\section*{Dimension and closure of permutation-symmetric dynamics}

\subsection*{Problem}

A set of $N$ identical atoms at labelled sites, with $d$ levels each, obeys the Lindblad equation
\begin{equation}\label{eq:master}
\dot\rho=\mathcal L\rho=-\frac{i}{\hbar}[H,\rho]+\kappa\,\mathcal D[C]\rho+\sum_\alpha\gamma_\alpha\sum_{n=1}^{N}\mathcal D[A_\alpha^{(n)}]\rho ,
\end{equation}
where $\mathcal D[A]\rho=A\rho A^\dagger-\tfrac12\{A^\dagger A,\rho\}$ and the rates are constant and non-negative. The local jump operator $A_\alpha^{(n)}$ is a fixed $d\times d$ matrix $A_\alpha$ acting on atom $n$, and its rate $\gamma_\alpha$ is the same for every atom. The Hamiltonian $H$ and the jump operator $C$ are collective, which means that they commute with every unitary $U_\pi$ that permutes the atoms. The symmetric Liouville space $\mathcal S$ consists of the operators $X$ with $U_\pi XU_\pi^\dagger=X$ for all permutations $\pi$. Dimensions are counted over the complex numbers.

Consider a model of strontium atoms with repumping, whose level scheme and positive rates are assumed. Each atom has a ground level $g$, an emitting level $e$ and an auxiliary level $r$. Its local jumps are the decay $\sigma_-=|g\rangle\langle e|$ at rate $\gamma$, the pump $|r\rangle\langle g|$ at rate $w$ and the transfer $|e\rangle\langle r|$ at rate $u$. The collective operators are
\begin{equation}\label{eq:model}
C=J_-=\sum_n\sigma_-^{(n)},\qquad H=\sum_{a=g,e,r}\varepsilon_aN_a+\hbar\chi J_+J_- .
\end{equation}
Here $J_+=J_-^\dagger$, $\sigma_+=\sigma_-^\dagger$, the operator $N_a$ counts the atoms in level $a$ of energy $\varepsilon_a$, and $\chi$ is a real exchange frequency. Write $\Gamma=\gamma+\kappa$.

\begin{enumerate}
\item[(a)] Show that $\mathcal S$ is invariant under $\mathcal L$, and find its dimension.
\item[(b)] Count the dimension directly for two three-level atoms.
\item[(c)] Derive closed equations for two atoms that start in $|gg\rangle$.
\item[(d)] Find their stationary state in closed form and evaluate it.
\item[(e)] For $d=2$, decompose $\mathcal S$ by total spin $j$, find the multiplicity of each $j$, and determine which values of $j$ the local jumps connect.
\item[(f)] Check (e) on two and on four atoms, and compare the direct counts with (a).
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Closure and dimension}

For a unitary $U$, inserting $U^\dagger U=1$ between the factors gives
\begin{equation}
U\bigl(\mathcal D[A]X\bigr)U^\dagger=\mathcal D[UAU^\dagger]\bigl(UXU^\dagger\bigr).
\end{equation}
A permutation leaves $H$ and $C$ unchanged and turns $A_\alpha^{(n)}$ into $A_\alpha^{(\pi(n))}$. Since $\gamma_\alpha$ does not depend on $n$, it merely reorders the sum over atoms in \eqref{eq:master}. Hence
\begin{equation}\label{eq:closure}
U_\pi(\mathcal LX)U_\pi^\dagger=\mathcal L\bigl(U_\pi XU_\pi^\dagger\bigr).
\end{equation}
For $X\in\mathcal S$ the right side is $\mathcal LX$, so $\mathcal LX\in\mathcal S$. The same follows for every power of $\mathcal L$ and for $e^{\mathcal Lt}$: a state that starts in $\mathcal S$ stays there.

The full Liouville space has a basis of $d^{2N}$ tensor products of the $d^2$ one-atom operators $|a\rangle\langle b|$. Permutations map these products onto one another. Two products lie in the same orbit if and only if each $|a\rangle\langle b|$ occurs in both the same number of times, $\nu_{ab}$. An operator is symmetric when its coefficients are constant on every orbit, so the orbit sums form a basis of $\mathcal S$. They are labelled by $d^2$ non-negative integers with $\sum_{ab}\nu_{ab}=N$. Each such set is an arrangement of $N$ marks and $d^2-1$ separators in a row, and therefore
\begin{equation}\label{eq:dim}
\dim\mathcal S=\binom{N+d^2-1}{N}.
\end{equation}
This is a polynomial of degree $d^2-1$ in $N$.

\subsubsection*{(b) Two three-level atoms}

For one atom $\mathcal S$ is the whole Liouville space, so $N=2$ is the smallest case with a reduction. Number the nine one-atom operators $E_1,\dots,E_9$. The orbit sums are the nine products $E_p\otimes E_p$ and the $\binom92$ sums $E_p\otimes E_q+E_q\otimes E_p$ with $p<q$. Together they give $45$ of the $81$ dimensions, in agreement with the value $\binom{10}{2}$ of \eqref{eq:dim}.

A second count uses the exchange operator $U_{12}$. It has the eigenvalue $+1$ on six states and $-1$ on three. An operator commutes with $U_{12}$ when it is block diagonal in these two eigenspaces, so
\begin{equation}
\dim\mathcal S=6^2+3^2=45.
\end{equation}
A symmetric density matrix can thus have weight on antisymmetric state vectors.

\subsubsection*{(c) Closed equations}

Define $|T\rangle=(|eg\rangle+|ge\rangle)/\sqrt2$ and $|S\rangle=(|eg\rangle-|ge\rangle)/\sqrt2$. Let $B_{gg}$, $B_T$, $B_S$, $B_{ee}$ and $B_{rr}$ be the projectors on the states named by their indexes, and let
\begin{equation}
B_{ar}=\tfrac12\bigl(|ar\rangle\langle ar|+|ra\rangle\langle ra|\bigr),\qquad a=g,e .
\end{equation}
These seven operators lie in $\mathcal S$ and have unit trace. The collective jump acts as
\begin{equation}
J_-|ee\rangle=\sqrt2\,|T\rangle,\quad J_-|T\rangle=\sqrt2\,|gg\rangle,\quad J_-|er\rangle=|gr\rangle,\quad J_-|re\rangle=|rg\rangle ,
\end{equation}
and it annihilates $|S\rangle$ and the states without an atom in $e$. Thus $J_+J_-$ equals 2 on $|ee\rangle$ and $|T\rangle$, 1 on $|er\rangle$ and $|re\rangle$, and 0 on the other five states.

Each $B_k$ is supported in one joint eigenspace of the $N_a$ and $J_+J_-$. It therefore commutes with $H$, and the anticommutators in \eqref{eq:master} multiply it by minus the eigenvalue of $\gamma N_e+wN_g+uN_r+\kappa J_+J_-$. The remaining terms, $\sum_nA^{(n)}B_kA^{(n)\dagger}$ and $J_-B_kJ_+$, give the images
\begin{equation}
\begin{array}{llll}
\text{decay:}&B_{ee}\to B_T+B_S,&B_T,B_S\to B_{gg},&B_{er}\to B_{gr},\\
\text{pump:}&B_{gg}\to2B_{gr},&B_T,B_S\to B_{er},&B_{gr}\to B_{rr},\\
\text{transfer:}&B_{rr}\to2B_{er},&B_{gr}\to\tfrac12(B_T+B_S),&B_{er}\to B_{ee},\\
\text{collective:}&B_{ee}\to2B_T,&B_T\to2B_{gg},&B_{er}\to B_{gr}.
\end{array}
\end{equation}
All images not listed vanish. The seven operators therefore span an invariant subspace of $\mathcal S$ that contains the initial state. With $\rho=\sum_kP_kB_k$ the master equation becomes
\begin{align}
\dot P_{gg}&=-2wP_{gg}+(\gamma+2\kappa)P_T+\gamma P_S,\label{eq:gg}\\
\dot P_T&=-(\gamma+2\kappa+w)P_T+(\gamma+2\kappa)P_{ee}+\tfrac12uP_{gr},\label{eq:T}\\
\dot P_S&=-(\gamma+w)P_S+\gamma P_{ee}+\tfrac12uP_{gr},\label{eq:S}\\
\dot P_{ee}&=-2\Gamma P_{ee}+uP_{er},\label{eq:ee}\\
\dot P_{gr}&=-(w+u)P_{gr}+2wP_{gg}+\Gamma P_{er},\label{eq:gr}\\
\dot P_{er}&=-(\Gamma+u)P_{er}+w(P_T+P_S)+2uP_{rr},\label{eq:er}\\
\dot P_{rr}&=-2uP_{rr}+wP_{gr}.\label{eq:rr}
\end{align}
The right sides add to zero, so the trace is conserved.

The weight on antisymmetric state vectors is
\begin{equation}\label{eq:PA}
P_A=\tfrac12\operatorname{Tr}\bigl[(1-U_{12})\rho\bigr]=P_S+\tfrac12(P_{gr}+P_{er}).
\end{equation}
In the initial state $P_A=0$ and $\dot P_A=w$. The block of dimension $6^2$ is therefore not invariant by itself, whereas $\mathcal S$ is.

\subsubsection*{(d) Stationary state}

Each of the seven populations feeds every other through a chain of positive rates. By the Perron--Frobenius theorem the rate equations have one stationary distribution, its entries are positive, and every initial distribution tends to it. Put $x_k=P_k/P_{ee}$ and introduce two unknowns $\eta$ and $\delta$ through
\begin{equation}\label{eq:xTS}
x_T=\frac{\Gamma}{w}-\delta+\eta,\qquad x_S=\frac{\Gamma}{w}-\delta-\eta .
\end{equation}
Equation \eqref{eq:ee} fixes $x_{er}$. Equation \eqref{eq:rr} gives $2ux_{rr}=wx_{gr}$, which turns \eqref{eq:er} into $w(x_T+x_S+x_{gr})=(\Gamma+u)x_{er}$. Hence
\begin{equation}\label{eq:xr}
x_{er}=\frac{2\Gamma}{u},\qquad x_{gr}=\frac{2\Gamma^2}{uw}+2\delta,\qquad x_{rr}=\frac{\Gamma^2}{u^2}+\frac{w\delta}{u}.
\end{equation}
Equation \eqref{eq:gg} reads $2wx_{gg}=\Gamma(x_T+x_S)+2\kappa\eta$. Inserting it in \eqref{eq:gr} gives the first of the following relations, and subtracting \eqref{eq:S} from \eqref{eq:T} gives the second:
\begin{equation}
s\,\delta=\kappa\eta,\qquad(\Gamma+w)\eta=\kappa\Bigl(1-\frac{\Gamma}{w}+\delta\Bigr),\qquad s\equiv\Gamma+w+u .
\end{equation}
Their solution is
\begin{equation}\label{eq:eta}
\eta=\frac{\kappa s\,(w-\Gamma)}{w\,[s(\Gamma+w)-\kappa^2]},\qquad\delta=\frac{\kappa\eta}{s},\qquad x_{gg}=\frac{\Gamma^2}{w^2}+\frac{(w+u)\delta}{w}.
\end{equation}
With $x_{ee}=1$, normalisation gives
\begin{equation}\label{eq:Z}
P_k=\frac{x_k}{Z},\qquad Z=\Bigl(1+\frac{\Gamma}{w}+\frac{\Gamma}{u}\Bigr)^2+\delta\Bigl(1+\frac{u}{w}+\frac{w}{u}\Bigr).
\end{equation}

Since $\langle\sigma_\pm^{(n)}\rangle=0$, the correlation between the two dipoles is
\begin{equation}\label{eq:c}
c=\langle\sigma_+^{(1)}\sigma_-^{(2)}\rangle=\tfrac12(P_T-P_S)=\frac{\eta}{Z}.
\end{equation}
The bracket in the denominator of $\eta$ is positive, because $s>\kappa$ and $\Gamma+w>\kappa$. The sign of $c$ is therefore that of $w-\Gamma$, whatever the transfer rate. At $w=\Gamma$ both $\eta$ and $\delta$ vanish, and the state is a product of two diagonal one-atom states with populations in the ratio $g:e:r=\Gamma/w:1:\Gamma/u$.

Take the assumed rates $\gamma=10\ \mathrm{s^{-1}}$, $\kappa=40\ \mathrm{s^{-1}}$ and $u=400\ \mathrm{s^{-1}}$, so that $\Gamma=50\ \mathrm{s^{-1}}$. For two assumed pump rates, one on each side of $\Gamma$, equations \eqref{eq:PA} to \eqref{eq:c} give these values for the model:
\begin{center}
\begin{tabular}{lrr}
\hline
&$w=20\ \mathrm{s^{-1}}$&$w=100\ \mathrm{s^{-1}}$\\
\hline
$P_{gg}$&$0.4025$&$0.1112$\\
$P_T$&$0.1454$&$0.2325$\\
$P_S$&$0.3017$&$0.1315$\\
$P_{ee}$&$0.0868$&$0.3714$\\
$P_{gr}$&$0.0409$&$0.0538$\\
$P_{er}$&$0.0217$&$0.0928$\\
$P_{rr}$&$0.0010$&$0.0067$\\
\hline
$P_A$&$0.3330$&$0.2048$\\
$c$&$-0.0782$&$0.0505$\\
\hline
\end{tabular}
\end{center}
At the lower pump rate $P_S$ exceeds $P_T$, and at the higher one the order is reversed. Both states lie in $\mathcal S$ and have $P_A>0$.

The stationary correlation $c$ changes sign at the same pump rate, $w=\Gamma$, on all three curves of the figure. They show $c$ against $w$ at $\gamma=10\ \mathrm{s^{-1}}$ and $\kappa=40\ \mathrm{s^{-1}}$, for $u=40\ \mathrm{s^{-1}}$, for $u=400\ \mathrm{s^{-1}}$ and for the two-level limit $u\to\infty$ treated in (f). A slower transfer lowers the positive maximum, and $c$ tends to zero for both very weak and very strong pumping.

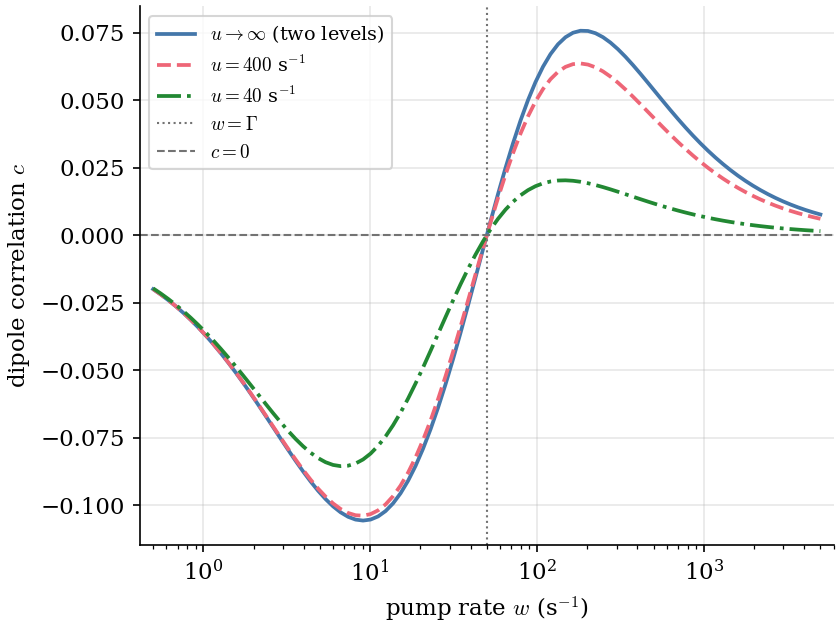

\subsubsection*{(e) Two-level atoms and total spin}

For $d=2$ each atom is a spin $\tfrac12$, with $J_z=(N_e-N_g)/2$. The total spin takes the values $j=N/2,N/2-1,\dots$, down to $0$ or $\tfrac12$, and $j$ occurs $d_j$ times. There are $\binom{N}{N/2-m}$ states with $J_z=m$, and each multiplet with $j\ge|m|$ supplies one of them. Subtracting the count at $m=j+1$ from that at $m=j$ gives
\begin{equation}\label{eq:mult}
d_j=\binom{N}{N/2-j}-\binom{N}{N/2-j-1}=\frac{(2j+1)\,N!}{(N/2+j+1)!\,(N/2-j)!},
\end{equation}
where a binomial coefficient with negative lower index is zero.

By Schur--Weyl duality the Hilbert space is $\bigoplus_j\mathbb C^{2j+1}\otimes\mathbb C^{d_j}$, and the permutations act on the second factors through irreducible representations that are inequivalent for different $j$. By Schur's lemma the symmetric operators are then
\begin{equation}\label{eq:blocks}
X=\bigoplus_jX_j\otimes1_{d_j},
\end{equation}
with arbitrary matrices $X_j$ of order $2j+1$. Consequently
\begin{equation}\label{eq:sum}
\dim\mathcal S=\sum_j(2j+1)^2=\frac{(N+1)(N+2)(N+3)}{6}=\binom{N+3}{N}.
\end{equation}
The sum follows by induction. It equals 1 for $N=0$ and 4 for $N=1$. The step from $N-2$ to $N$ adds the term $(N+1)^2$, and the cubic grows by the same amount. The result is \eqref{eq:dim} at $d=2$.

Let $\Pi_j$ project on total spin $j$. An operator $A^{(n)}$ commutes with the squared total spin of the other $N-1$ atoms, so it conserves their spin quantum number $k$. A state of spin $j$ has components with $k=j\pm\tfrac12$, and adding atom $n$ to spin $k$ gives $j'=k\pm\tfrac12$. Therefore
\begin{equation}\label{eq:rule}
\Pi_{j'}A^{(n)}\Pi_j=0\qquad\text{for }|j'-j|>1 .
\end{equation}
The operators $H$, $C$ and $\sum_nA^{(n)\dagger}A^{(n)}$ are symmetric, so they have the form \eqref{eq:blocks} and keep each block within itself. For $X\in\mathcal S$ confined to block $j$, the remaining term $\sum_nA^{(n)}XA^{(n)\dagger}$ is symmetric and hence block diagonal. By \eqref{eq:rule} its block $j'$ vanishes for $|j'-j|>1$. Local jumps thus couple $j$ only to $j$ and $j\pm1$.

\subsubsection*{(f) Two and four atoms}

Remove level $r$ and let the pump be the local jump $\sigma_+$ at rate $w$. For $N=2$, equation \eqref{eq:mult} gives $d_1=d_0=1$. The block $j=1$ is built on $|gg\rangle$, $|T\rangle$ and $|ee\rangle$, and the block $j=0$ on $|S\rangle$. The pump now has the images $B_{gg}\to B_T+B_S$ and $B_T,B_S\to B_{ee}$. Equation \eqref{eq:gg} is unchanged, and the other populations obey
\begin{align}
\dot P_T&=-(\gamma+2\kappa+w)P_T+(\gamma+2\kappa)P_{ee}+wP_{gg},\\
\dot P_S&=-(\gamma+w)P_S+\gamma P_{ee}+wP_{gg},\label{eq:S2}\\
\dot P_{ee}&=-2\Gamma P_{ee}+w(P_T+P_S).
\end{align}
Equation \eqref{eq:S2} contains neither $\kappa$ nor $\chi$: the local jumps carry all the exchange between $j=1$ and $j=0$. Substitution shows that the stationary state is
\begin{equation}
x_{T,S}=\frac{\Gamma}{w}\pm\eta_2,\qquad x_{gg}=\frac{\Gamma^2}{w^2}+\frac{\kappa\eta_2}{w},\qquad\eta_2=\frac{\kappa(w-\Gamma)}{w(\Gamma+w)},
\end{equation}
with the normalisation $Z_2=(1+\Gamma/w)^2+\kappa\eta_2/w$. This is the limit $u\to\infty$ of (d), in which $\eta\to\eta_2$, $\delta\to0$ and $u\delta\to\kappa\eta_2$. At $w=100\ \mathrm{s^{-1}}$, with $\gamma$ and $\kappa$ as before, the block $j=0$ holds the weight $P_S=0.1592$, and $c=0.0579$.

For $N\le3$ no two values of $j$ differ by more than 1, so $N=4$ is the smallest case in which \eqref{eq:rule} forbids a transition. There $d_2=1$, $d_1=3$ and $d_0=2$, which accounts for the $5+9+2=16$ states. Start from
\begin{equation}
|j{=}2,m{=}1\rangle=\tfrac12\bigl(|geee\rangle+|egee\rangle+|eege\rangle+|eeeg\rangle\bigr).
\end{equation}
A local decay leads to $m=0$, where all three values of $j$ occur. For the first atom,
\begin{equation}
\sigma_-^{(1)}|2,1\rangle=\tfrac12\,|g\rangle\otimes\bigl(|gee\rangle+|ege\rangle+|eeg\rangle\bigr).
\end{equation}
This vector has squared norm $\tfrac34$. The state $|2,0\rangle$ is the equal superposition of the six product states with two atoms in $e$, so the squared overlap with it is $\bigl(3/(2\sqrt6)\bigr)^2=\tfrac38$. The last three atoms are in a symmetric state, with $k=\tfrac32$, which cannot combine with spin $\tfrac12$ to give $j=0$. The remaining $\tfrac38$ therefore belongs to $j=1$. All four atoms contribute equally, and the rates $R_{j'}=\gamma\sum_n\|\Pi_{j'}\sigma_-^{(n)}|2,1\rangle\|^2$ are
\begin{equation}
R_2=R_1=\tfrac32\gamma=15\ \mathrm{s^{-1}},\qquad R_0=0 .
\end{equation}

In each of the three cases the direct count of blocks equals the general dimension \eqref{eq:dim}:
\begin{center}
\begin{tabular}{ccrcr}
\hline
$d$&$N$&$d^{2N}$&block count&$\binom{N+d^2-1}{N}$\\
\hline
3&2&$81$&$6^2+3^2$&$45$\\
2&2&$16$&$3^2+1^2$&$10$\\
2&4&$256$&$5^2+3^2+1^2$&$35$\\
\hline
\end{tabular}
\end{center}